Zero-point frequencies of two strictly correlated electrons

Conventions and premises

Two electrons in a spin singlet have a prescribed density n, with ∫n = 2. They repel through a smooth pair potential w(D), where D is their distance, and w > 0, w′ < 0, w″ > 0 for all D > 0. The density is continuous and positive inside an interval (on a line) or a ball (in three dimensions), either of which may be infinite, and it is zero outside. We use units in which ħ and the mass are 1 and the Coulomb interaction is 1/D.

With T the kinetic energy operator and λ > 0 a coupling strength, define

F_λ = min ⟨T + λw⟩,

where the minimum runs over wave functions with density n. By the Hellmann–Feynman theorem the interaction energy of the minimiser is V_λ = dF_λ/dλ. The quantity we want is the coefficient W′_∞ in

V_λ = V_SCE + W′_∞/√λ + o(1/√λ),  λ → ∞.  (1)

The prime in W′_∞ is part of the name; other primes denote derivatives. The adiabatic-connection integrand W_λ = V_λ − U differs from V_λ by the Hartree energy U, which does not depend on λ, so it has the same coefficient. We work with V_λ because U diverges on a line when w behaves as 1/D at short distance.

V_SCE, the energy of strictly correlated electrons, is the minimum of ⟨w⟩ over all symmetric probability distributions of two positions with density n. We take it to be finite and use two theorems of optimal transport. By cyclical monotonicity, exchanging partners between two pairs of an optimal distribution cannot lower their total energy. By Kantorovich duality there is a one-body potential v such that

E = v(1) + v(2) + w(D)  (2)

takes its minimum E₀ on the optimal pairs, where 1 and 2 stand for the two positions. We call this set of pairs the valley and assume that v is twice differentiable except at isolated points.

Problem 1. The partner on a line

One electron is at x. Find the position f(x) of the other in the optimal distribution, the slope f′ and V_SCE.

Solution. Four points x₁ < x₂ < x₃ < x₄ can be paired in three ways. The interlaced pairing (x₁, x₃), (x₂, x₄) costs less than (x₁, x₂), (x₃, x₄), because both of its distances are longer and w decreases. It also costs less than the nested pairing (x₁, x₄), (x₂, x₃): the distances have the same sum in both, the interlaced ones lie between the nested ones, and w is strictly convex.

Any two optimal pairs therefore interlace. Every left member lies to the left of every right member, and the right members come in the same order as their left partners. Define the cumulative number N(x) as the integral of n from −∞ to x, and the median x_m by N(x_m) = 1. The left members fill x < x_m, the right members fill x > x_m, and preserving the order means

N(f(x)) = N(x) + 1 for x < x_m,
N(f(x)) = N(x) − 1 for x > x_m.  (3)

This f is the co-motion function. It obeys f(f(x)) = x, and differentiating (3) gives

f′(x) = n(x)/n(f(x)).  (4)

The position of the first electron has the probability density n/2, so V_SCE = (1/2) ∫ n(x) w(|x − f(x)|) dx.

Problem 2. The frequency on a line

Find the Hessian of E at a point (x, f(x)) of the valley, and its eigenvalues. With unit masses these are the squared frequencies of small oscillations.

Solution. Take x < x_m, so that D = f − x; the other half follows by exchanging the electrons. Both first derivatives of E vanish in the valley:

v′(x) = w′(D),  v′(f) = −w′(D).  (5)

These relations hold for a range of x, so we may differentiate them along the valley, where D′ = f′ − 1. Writing w″ for w″(D), we get

v″(x) = w″(f′ − 1),  v″(f) = w″(1/f′ − 1).

The diagonal entries of the Hessian K are v″(x) + w″ and v″(f) + w″, and the mixed derivative is −w″. Listing the matrix by rows,

K = w″ [[f′, −1], [−1, 1/f′]].

The potential v has dropped out. The vector (1, f′), tangent to the valley, has eigenvalue zero. The other eigenvalue equals the trace and belongs to the perpendicular vector (f′, −1). With (4),

ω²(x) = w″(|x − f|) [n(x)/n(f) + n(f)/n(x)].  (6)

We call a mode of nonzero frequency stiff. Equation (6) is symmetric in x and f, so both members of a pair share one ω. A positive number and its reciprocal add up to at least 2, so ω² ≥ 2w″, with equality where the two electrons see the same density.

Problem 3. From frequencies to W′_∞

Adopt the following harmonic premise. To order √λ in the energy, the minimiser is an oscillator ground state in each stiff direction, multiplied by an amplitude along the valley that gives the first electron the probability density n/2 and whose own kinetic energy is of lower order. The resulting expansion of F_λ may be differentiated term by term. Express W′_∞ through the stiff frequencies ω_μ, in any dimension.

Solution. Every distribution with density n has ⟨v(1) + v(2)⟩ = ∫vn. Averaging (2) over the optimal distribution gives E₀ = V_SCE + ∫vn. For every wave function with density n it follows that

⟨T + λw⟩ = λV_SCE + ⟨T + λ(E − E₀)⟩.

Near a point of the valley, E − E₀ = (1/2) Σ ω_μ² q_μ² to second order in the normal coordinates q_μ. Each stiff mode thus has the Hamiltonian

−(1/2) ∂²/∂q² + (1/2) λω²q².

Its ground state is proportional to exp(−√λ ωq²/2), with

energy = √λ ω/2,  ⟨q²⟩ = 1/(2√λ ω).  (7)

The width shrinks as λ^(−1/4), so the state contracts onto the valley as λ grows. Summing the zero-point energies and averaging with the weight n/2 gives

F_λ = λV_SCE + √λ ∫ (n/2) Σ (ω_μ/2) + o(√λ).

The derivative of √λ is 1/(2√λ), which supplies a third factor 1/2. Comparison with (1) gives

W′_∞ = (1/8) ∫ n Σ ω_μ,
F_λ = λV_SCE + 2√λ W′_∞ + o(√λ).  (8)

On a line there is one stiff mode, so

W′_∞ = (1/8) ∫ n(x) ω(x) dx,  (9)

with ω from (6).

Problem 4. Spherical density: the partner and the radial frequency

Let n and v depend on the radius r alone. Find the radius f(r) of the partner, and the frequency of the stiff mode in which both electrons move along the line joining them.

Solution. For given radii r and R the distance is largest, and w smallest, when the electrons are on opposite sides of the centre, with D = r + R. Placing every pair in this way along an axis of uniformly distributed direction produces a spherical density. What remains is to pair the radii at the cost w(r + R).

Suppose that two pairs (r₁, R₁) and (r₂, R₂) have r₁ < r₂ and R₁ < R₂. The distances r₁ + R₂ and r₂ + R₁ have the same sum as the original distances and lie between them, so by convexity the exchange lowers the energy. Hence f decreases with r, and the number of electrons inside r equals the number outside f. With N(r) now the number inside radius r,

N(r) + N(f) = 2,  f′ = −r²n(r)/(f²n(f)).  (10)

For opposite electrons E = v(r) + v(R) + w(r + R). Put D = r + f and g = −w′(D) > 0. Stationarity at R = f gives

v′(r) = v′(f) = g.  (11)

Differentiating along the valley, where D′ = 1 + f′, yields v″(r) = −w″(1 + f′) and v″(f) = −w″(1 + 1/f′). The Hessian in the two radii is then

K_r = w″ [[−f′, 1], [1, −1/f′]].

The tangent (1, f′) again has eigenvalue zero, and the trace gives

ω_r² = −w″(r + f) (1 + f′²)/f′.  (12)

This is positive because f′ < 0.

Problem 5. Spherical density: the transverse frequency and W′_∞

Find the remaining modes and W′_∞. Specialise to w = 1/D, and evaluate the result for the model density n(r) = 3/[2π(1 + r³)²].

Solution. Put the pair on the z axis, at z = r and z = −f. The reflections x → −x and y → −y leave E unchanged, so the 6 × 6 Hessian splits into three 2 × 2 blocks, one for each Cartesian direction. The z block was treated in Problem 4, and the x and y blocks are equal by symmetry about the axis.

Displace the electrons by u₁ and u₂ along x. To second order their radii grow by u₁²/(2r) and u₂²/(2f), and their distance grows by (u₁ − u₂)²/(2D). With (11),

E − E₀ = (g/2) [u₁²/r + u₂²/f − (u₁ − u₂)²/D].

Since 1/r − 1/D = f/(rD) and 1/f − 1/D = r/(fD), the block is

K_t = (g/D) [[f/r, 1], [1, r/f]].

The vector (r, −f) is a rigid rotation of the pair about the centre and has eigenvalue zero. The trace gives

ω_t² = −w′(r + f) (r² + f²)/[r f (r + f)],  (13)

once for x and once for y. There are thus three zero modes, which span the valley, and three stiff modes with Σ ω_μ = 2ω_t + ω_r. Equation (8) becomes

W′_∞ = (1/4) ∫ 4πr² n(r) (ω_t + ω_r/2) dr,  (14)

with r running from 0 to ∞. For the Coulomb interaction −w′ = 1/D² and w″ = 2/D³, so

ω_t² = (r² + f²)/[r f (r + f)³]  (twice),
ω_r² = −2(1 + f′²)/[f′ (r + f)³].  (15)

The model density has N(r) = 2r³/(1 + r³), so (10) gives f = 1/r. Then ω_t² = r(1 + r⁴)/(1 + r²)³ and ω_r² = 2ω_t², and

W′_∞ = (1/4)(1 + 1/√2) ∫ 6r² ω_t/(1 + r³)² dr = 0.432

by numerical quadrature.

Problem 6. A uniform segment with Yukawa interaction

Model a nanowire segment as the interval 0 ≤ x ≤ L of a line, with n = 2/L and w(D) = exp(−κD)/D, where κ ≥ 0 is the inverse screening length. Find f, v, V_SCE, ω and W′_∞, and the spread σ of the distance between the electrons. Check the factor 1/8 of (9) by averaging w directly.

Solution. The derivatives of the interaction are

w′ = −(1 + κD) exp(−κD)/D²,
w″ = (2 + 2κD + κ²D²) exp(−κD)/D³,

so w decreases and is strictly convex, as required. Since N(x) = 2x/L, equation (3) gives f = x + L/2 in the left half and f = x − L/2 in the right half. Every pair has the distance L/2. With y = κL/2,

V_SCE = 2 exp(−y)/L.  (16)

Integrating (5) gives v(x) = g|x − L/2| up to a constant, with g = −w′(L/2). For any two positions in the segment the triangle inequality gives E ≥ gD + w(D), with equality when they lie in opposite halves. The right side is strictly convex and stationary at D = L/2, which confirms that the valley is the global minimum of E.

Both density ratios in (6) equal 1, so the frequency has one value ω₀ along the whole valley:

ω₀² = 2w″(L/2) = 16(2 + 2y + y²) exp(−y)/L³.  (17)

Because ∫n = 2, equation (9) gives

W′_∞ = ω₀/4 = √(2 + 2y + y²) exp(−y/2)/L^(3/2).  (18)

The stiff coordinate is q = (D − L/2)/√2, so (7) gives

σ² = 2⟨q²⟩ = 1/(√λ ω₀).  (19)

For the check, take a state with one electron in each half. The uniform density fixes their mean positions at L/4 and 3L/4, so ⟨D⟩ = L/2 and the linear term in the expansion of w about L/2 averages to zero. The quadratic term contributes

(1/2) w″(L/2) σ² = (1/2)(ω₀²/2)/(√λ ω₀) = ω₀/(4√λ).

This is the term W′_∞/√λ of (1), with the coefficient (18).

Problem 7. The ends of the segment

Every wave function with density n obeys the von Weizsäcker bound ⟨T⟩ ≥ T_W = (1/2) ∫ [(√n)′]² dx, and T_W is infinite for a density with a jump. Show that (18) is the limit of W′_∞ for densities with finite T_W.

Solution. Replace each jump by a ramp of width δ < L/2 centred on the end. At the left end put t = x + δ/2 and

n = (2/L) s(t),  s(t) = sin²(πt/(2δ)),  0 ≤ t ≤ δ,

and use the mirror image at the right end. The mean of s is 1/2, so the density still integrates to 2. The two ramps together give

T_W = π²/(4Lδ).  (20)

Each ramp holds δ/L electrons, and their partners lie in the flat part. A fraction 1 − 2δ/L of the pairs has both members in the flat part, with distance L/2 and frequency ω₀. For an electron at t in the left ramp, (3) gives the distance

D(t) = L/2 + (δ − t)/2 − (δ/(2π)) sin(πt/δ).

This equals L/2 plus the integral of 1 − s from t to δ, so D(t) ≥ L/2. By (6) such a pair has ω² = w″(D)(s + 1/s). Each pair enters (9) twice, once through each member, and the two ramps contribute equally. Therefore

W′_∞(δ) = (1 − 2δ/L) ω₀/4 + (1/L) ∫ √[w″(D(t)) s(1 + s²)] dt,  (21)

with t running from 0 to δ.

The Yukawa w″ decreases with D, since it is exp(−κD) times a sum of inverse powers of D with non-negative coefficients. Also s(1 + s²) ≤ 2. The integrand thus lies between 0 and ω₀, and

|W′_∞(δ) − ω₀/4| ≤ (2δ/L) ω₀/4.  (22)

Equation (18) is therefore the limit δ → 0 of the coefficient, taken after the limit λ → ∞ that defines it.

At finite λ the inequalities ⟨w⟩ ≥ V_SCE and ⟨T⟩ ≥ T_W give F_λ ≥ λV_SCE + T_W, with V_SCE that of the rounded density. The two leading terms of F_λ in (8) fall below this bound, and so cannot equal F_λ, when

λ < λ₀ = [T_W/(2W′_∞(δ))]².  (23)

Problem 8. Numbers for a model nanowire

Take a segment of length L = 200 nm. Assume a model semiconductor with an effective mass of m_r = 0.5 electron masses and a relative permittivity ε_r = 10, and assume screening lengths 1/κ of 200, 100 and 50 nm. Evaluate (16) to (19), with the leading-order σ evaluated formally at the model's own coupling λ = 1, and explain the trend with screening. For 1/κ = 100 nm, find the effect of ramps with an assumed width δ = 20 nm, and give the formal sum of the two leading terms of (1) at λ = 1 for the uniform segment.

Solution. The units of length and energy in which the mass and the Coulomb prefactor equal 1 follow from the Bohr radius a₀ and the hartree E_h:

a* = a₀ε_r/m_r = 1.06 nm,
E* = E_h m_r/ε_r² = 136 meV.

The segment is 189 units long, and the paired electrons are 100 nm apart. The model gives the following values.

No screening (y = 0):
V_SCE = 1.44 meV, ħω₀ = 0.296 meV, W′_∞ = 0.0741 meV, σ = 22.7 nm.

1/κ = 200 nm (y = 0.50):
V_SCE = 0.873 meV, ħω₀ = 0.294 meV, W′_∞ = 0.0735 meV, σ = 22.8 nm.

1/κ = 100 nm (y = 1.0):
V_SCE = 0.530 meV, ħω₀ = 0.284 meV, W′_∞ = 0.0710 meV, σ = 23.2 nm.

1/κ = 50 nm (y = 2.0):
V_SCE = 0.195 meV, ħω₀ = 0.244 meV, W′_∞ = 0.0609 meV, σ = 25.0 nm.

The derivative of (2 + 2y + y²) exp(−y) with respect to y is −y² exp(−y). At fixed L, screening therefore lowers ω₀ and W′_∞ and widens σ. The change begins at third order,

W′_∞ = √2 L^(−3/2) [1 − y³/12 + O(y⁴)],

whereas V_SCE in (16) falls at first order in y. The ratio of the two coefficients, with L in units of a*, is

W′_∞/V_SCE = √(2 + 2y + y²) exp(y/2)/(2√L).

It decreases as 1/√L at fixed y and increases with y at fixed L. In the model it rises from 0.0514 without screening to 0.313 at 1/κ = 50 nm, so screening gives the zero-point term more weight relative to the strictly correlated one.

The screening parameter y = κL/2 is varied in the figure at fixed L and λ, with V_SCE, W′_∞ and σ from (16), (18) and (19) each divided by its unscreened value; the vertical lines mark the three screening lengths of the segment with L = 200 nm. V_SCE falls from the start, while W′_∞ and σ stay nearly flat at small y. At 1/κ = 50 nm, W′_∞ still has 82 percent of its unscreened value and V_SCE only 14 percent.

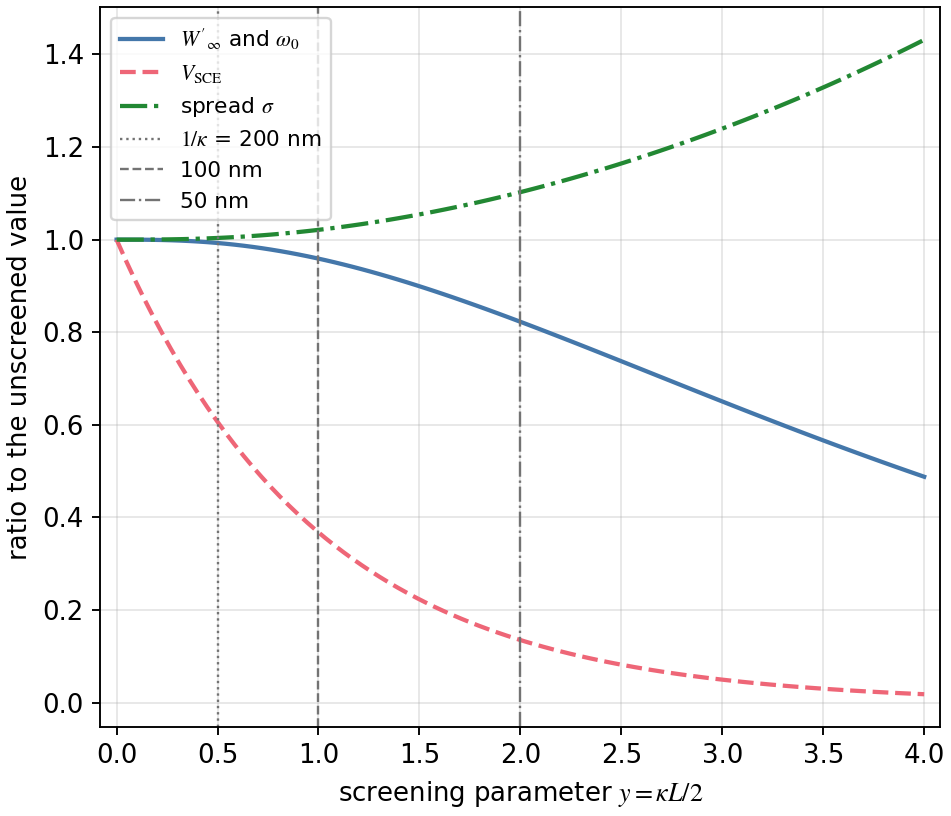

For 1/κ = 100 nm and δ = 20 nm, quadrature of (21) gives W′_∞(δ) = 0.0722 meV. This differs from the uniform value by 1.7 percent, within the bound of 20 percent set by (22). The ramps have T_W = 0.0940 meV, and (23) gives λ₀ = 0.42, which lies below the coupling λ = 1.

For the uniform segment with 1/κ = 100 nm, the pairs in the valley have the distance 100 nm and the quantum ħω₀ = 0.284 meV, and the two leading terms of (1) sum formally, at λ = 1, to

V_SCE + W′_∞ = 0.530 meV + 0.0710 meV = 0.601 meV.